# Unstable frequency and rate ratio

A Hessian at the instanton gives its unstable frequency $\eta_0$. Two rate calculations give $k_{\rm h}/k_{\rm inst}$: harmonic ring-polymer transition-state theory, with its dividing surface normal to the unstable mode, over instanton theory. The two results are linked by $k_{\rm h}/k_{\rm inst}=\eta_0/\omega$. The curves are for one-dimensional model barriers: C is symmetric, while A (weakly) and B (strongly) have products below reactants. $\omega_b$ is the barrier frequency and $T_c$ the crossover temperature.

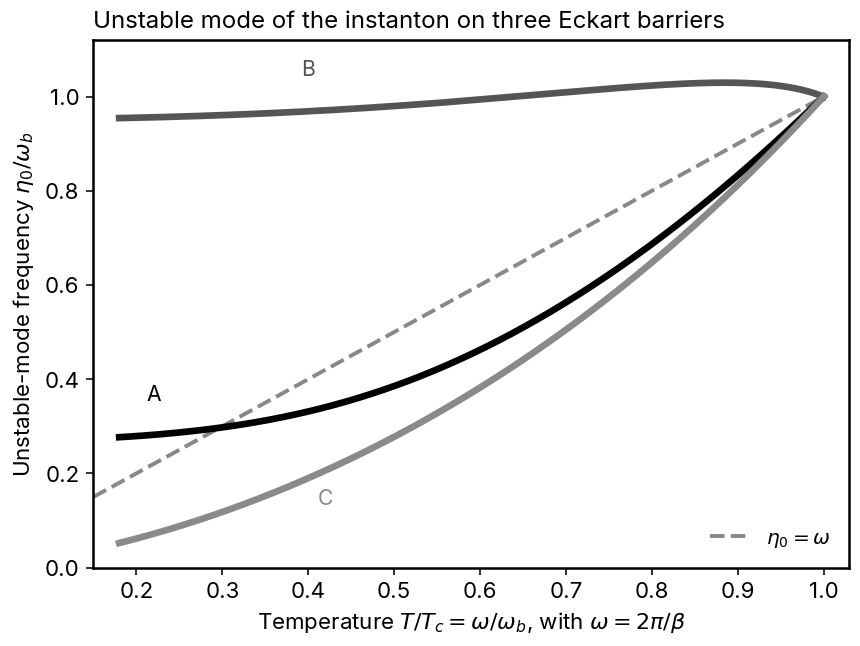

**Barrier A is cooled from $T/T_c=0.5$ to $0.2$. What does $k_{\rm h}/k_{\rm inst}$ do?**

1. It falls, staying below 1.
2. It rises, staying above 1.
3. It falls through 1.
4. It rises through 1.

**Answer: 4.** Curve A descends, but more slowly than $\omega$, and crosses the dashed line. The ratio passes 1 at that crossing and reaches about $0.28/0.20=1.4$. The unstable mode localises near the product-side turning point, so $\eta_0$ levels off while $\omega$ keeps falling.

**Why the others fail**

- **1** describes C, whose $\eta_0$ shrinks more than fourfold while $\omega$ shrinks only 2.5-fold.
- **2** describes B, which lies above the dashed line throughout this range.
- **3** describes the inverse ratio, $k_{\rm inst}/k_{\rm h}$, for A.